Limited-yield product under shared clustering

Model

A die has n types of killer defect. Given a density factor G, the counts Nᵢ are independent Poisson variables with means GLᵢ, where Lᵢ ≥ 0 is the mean killer count per die of type i. All types share one G, which varies between dies with the gamma density

p(g) = a^a g^(a−1) e^(−ag)/Γ(a), g > 0,

of shape a > 0, mean 1 and variance 1/a. A die is good if every Nᵢ = 0; there is no other loss. Put Λ = ΣLᵢ. The limited yield of type i is Yᵢ = P(Nᵢ = 0). For t ≥ 0 the gamma integral gives

E[e^(−tG)] = (1 + t/a)^(−a). (1)

Example: a model small analog die with nearly Poisson defects, assumed shape a = 10 and assumed means L₁ = 0.15, L₂ = 0.10, L₃ = 0.05.

Wrong attempt

(W1) Given G, P(Nᵢ = 0 | G) = e^(−GLᵢ).

(W2) By (1), Yᵢ = (1 + Lᵢ/a)^(−a): here 86.17%, 90.53% and 95.13%.

(W3) A good die escapes every type, so P(all Nᵢ = 0) = ∏Yᵢ.

(W4) The yield is W = ∏(1 + Lᵢ/a)^(−a) = 74.21%. This answer is wrong.

Symptom

Relabelling defects cannot change which dies are good, yet it changes W.

Merge all types into one class. Given G, its count is Poisson with mean GΛ, and the recipe returns 74.41%.

Instead sort the defects at random into m equally likely classes. The recipe returns (1 + Λ/(ma))^(−ma), which tends to the Poisson yield e^(−Λ) = 74.08% as m → ∞. Bookkeeping alone has erased the clustering.

Faulty line

Line (W3) treats the counts as independent. They are independent given G, but the shared factor correlates them. By the law of total covariance, for i ≠ j,

Cov(Nᵢ, Nⱼ) = LᵢLⱼ Var(G) = LᵢLⱼ/a.

The product W belongs to a different model, in which each type has its own independent gamma factor.

Mended derivation

Multiply at fixed G first, then average once:

P(all Nᵢ = 0 | G) = ∏e^(−GLᵢ) = e^(−GΛ),

Y = E[e^(−GΛ)] = (1 + Λ/a)^(−a). (2)

The means enter through Λ alone, so relabelling leaves Y unchanged.

To compare Y with W, put Sₖ = L₁ + … + Lₖ and S₀ = 0. Expansion gives

(1 + Sₖ₋₁/a)(1 + Lₖ/a) = (1 + Sₖ/a)(1 + dₖ),

dₖ = Sₖ₋₁Lₖ/[a(a + Sₖ)] ≥ 0.

Multiply over k = 1, …, n, cancel common factors and raise to the power a:

Y/W = ∏(1 + dₖ)^a ≥ 1. (3)

Total yield is never below the product of limited yields. Equality requires every dₖ = 0, that is, at most one nonzero Lᵢ.

Using ln(1 + d) ≤ d, dₖ ≤ Sₖ₋₁Lₖ/a² and 1 − 1/r ≤ ln r for r > 0,

0 ≤ 1 − W/Y ≤ ln(Y/W) ≤ B, where B = (1/a) Σ_(i<j) LᵢLⱼ. (4)

Size of the error

For the model die, Y = 74.41% against W = 74.21%. The product is low by 0.20 percentage points. The relative shortfall is 0.267%, within the bound B = 0.275%.

The error is under one percent of the yield, yet it is 61% of the clustering gain Y − e^(−Λ). A diagnosis that reads Y/W as the limited yield of unexplained causes obtains 100.27%, which no probability can be.

The product W stays below the true yield Y, and over the range shown the gap widens as a falls and the clustering grows stronger. Both yields are plotted against the shape a, with the means held at L₁ = 0.15, L₂ = 0.10 and L₃ = 0.05. At large a both approach the Poisson yield of 74.08%, and the model die, at a = 10, is already close to that limit.

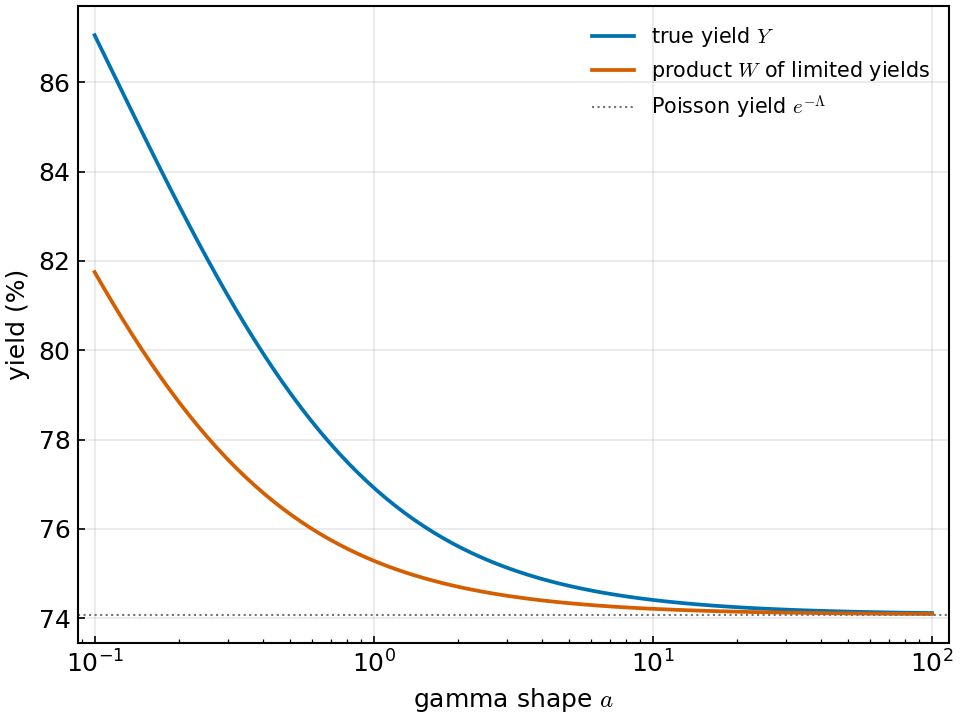

